Slip zone beneath a mask edge from two angular modes

Premises

I treat the silicon as an isotropic, linear elastic half-space z > 0, in plane strain, without body forces and with Poisson ratio 0 ≤ ν < 1/2. The mask edge is the y axis and the film covers x > 0. Tension counts as positive. With x = r cos θ and z = r sin θ, the covered surface is θ = 0 and the bare surface is θ = π.

The film is a membrane of thickness h, without bending stiffness, whose stress far from the edge is s. I prescribe its force per unit edge length, N(x), which goes from zero at the edge to sh in the interior. By force balance on a film element, the substrate carries the tangential traction q = dN/dx. In the line-force limit N is a step, and the load is a force P = sh along x at the origin, of magnitude F = |s|h. A tensile film thus pulls the surface toward the covered side.

I define the slip zone as the region where the in-plane maximum shear τ of this elastic field exceeds a uniform critical value τ_c.

The two-mode model

A line force on a half-space supplies no length, so I seek stresses proportional to 1/r and try the radial form

σ_rr = g(θ)/r, σ_θθ = σ_rθ = 0.

Equilibrium reduces to ∂(rσ_rr)/∂r = 0, which holds for any g. The surface is free of traction for r > 0. Compatibility requires

∇²(σ_rr + σ_θθ) = (g″ + g)/r³ = 0,

so two modes span the solutions of this form, without truncation:

g = A cos θ + B sin θ.

To fix the amplitudes I cut out a half-disc around the edge. The tractions on its arc are radial and have no moment about the origin. With integrals from 0 to π, the force balances along x and z are

P + ∫ g cos θ dθ = P + πA/2 = 0,
∫ g sin θ dθ = πB/2 = 0.

Hence A = −2P/π and B = 0, which is Flamant's field for a tangential force:

σ_rr = −2P cos θ/(πr). (1)

For s > 0 the silicon is compressed under the film and stretched on the bare side. Directly below the edge the stress vanishes.

The two circles

The in-plane principal stresses are σ_rr and 0. The third, σ_yy = νσ_rr, lies between them, so the in-plane maximum shear is also the largest shear on any plane. I call its line-force value τ₀:

τ₀ = |σ_rr|/2 = F|x|/[π(x² + z²)]. (2)

The condition τ₀ > τ_c reads x² + z² < D|x|. Completing the square gives

(|x| − D/2)² + z² < (D/2)², D = F/(πτ_c). (3)

These are two circles of diameter D, centred on the surface at x = ±D/2 and touching at the edge. The surface cuts each in half. The zone reaches a distance D to either side, has its greatest depth D/2 below the two centres, and has total cross-section πD²/4. Reversing the sign of s exchanges compression and tension and leaves the zone unchanged. No elastic constant appears in (3), and temperature enters through s and τ_c.

Numbers

I take a nitride film with h = 100 nm and s = 1 GPa at 1000 °C, so F = 100 N/m. For the substrate at that temperature I assume τ_c = 10 MPa; the following sizes belong to this model.

Diameter D: 3.18 μm, or 31.8 film thicknesses
Greatest depth: 1.59 μm
Cross-section of both lobes: 7.96 μm²

Doubling h doubles the depth and quadruples the cross-section. To confine the zone to a chosen depth d = 500 nm at the same stress, I need h ≤ 2πτ_c d/|s| = 31.4 nm.

Comparison with a general edge load

The general statement is that (3) describes the line-force limit whatever the profile of the load. To check it, I let q(ξ) be any traction of one sign, confined to 0 ≤ ξ ≤ w, with total P. I combine the stresses into T = (σ_xx − σ_zz)/2 + iσ_xz, whose modulus is τ. Field (1) gives T = (σ_rr/2)exp(2iθ) = PK, with

K(x, z) = −x/[π(x − iz)²].

Superposition then gives T = ∫ q(ξ)K(x − ξ, z) dξ. The derivative

∂K/∂x = (x + iz)/[π(x − iz)³]

has modulus 1/(πr²). For r > w, moving the source from 0 to ξ therefore changes K by at most the integral of 1/[π(r − t)²] over t from 0 to w, which is w/[πr(r − w)]. Since ∫|q| dξ = F,

|τ − τ₀|/τ_c ≤ Dw/[r(r − w)]. (4)

At any fixed point away from the edge this bound vanishes as w → 0, so every such load reproduces the two-mode shear (2) and the circles (3).

For a uniform load q = P/w, the superposition on the surface outside the loaded strip gives

τ = [F/(πw)] |ln[x/(x − w)]|.

Setting τ = τ_c, I find the reach of the zone from the edge on the covered side, L₊, and on the bare side, L₋:

L₊ = w/[1 − exp(−w/D)], L₋ = w/[exp(w/D) − 1].

To second order in w, L± = D ± w/2 + w²/(12D). The first-order term shifts both tips with the centroid of the load, and the total span grows at second order.

With an assumed transfer length w = 200 nm, I get L₊ = 3.28 μm and L₋ = 3.08 μm, against 3.18 μm for both in the two-mode model. At the surface point x = D, where τ₀ = τ_c, the distributed load raises the shear by 3.28 %, within the bound of 6.70 % from (4).

The reach of the zone along the surface, L₊ on the covered side and L₋ on the bare side, is plotted against the width w of the uniform load at fixed F and τ_c, with all lengths in units of D. Both reaches tend to the two-mode value D as w → 0 and are still close to it at the assumed w/D = 0.063. A wider load shifts both tips toward the covered side, at first along the lines D ± w/2; both curves lie above these lines, which is the second-order growth of the total span.

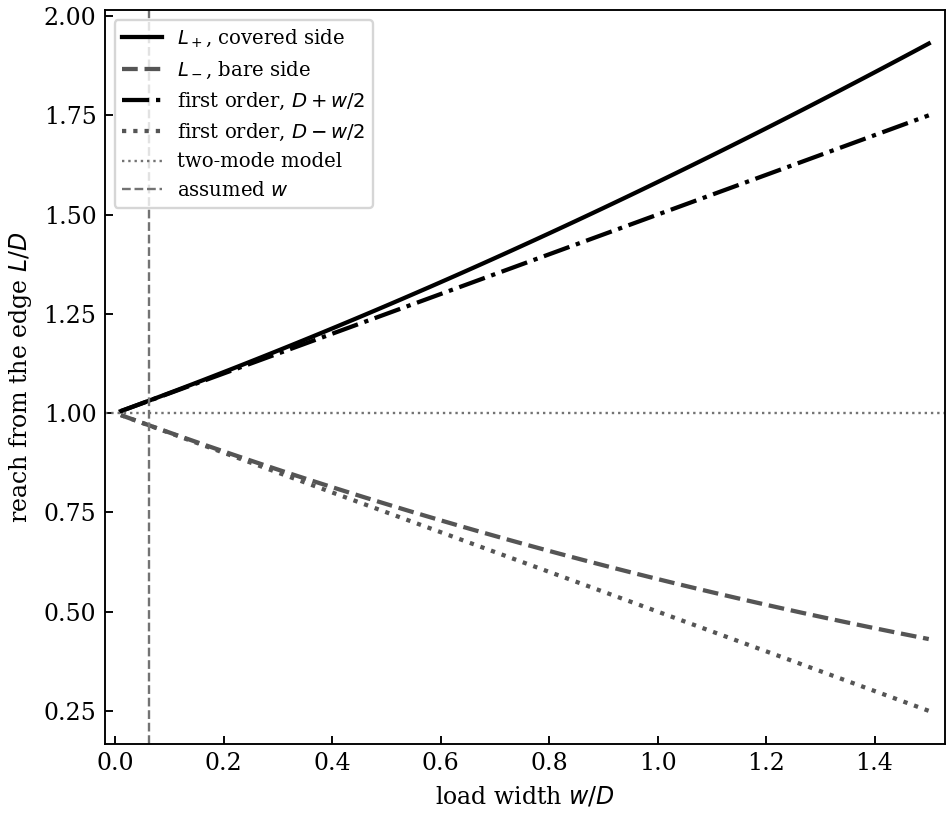

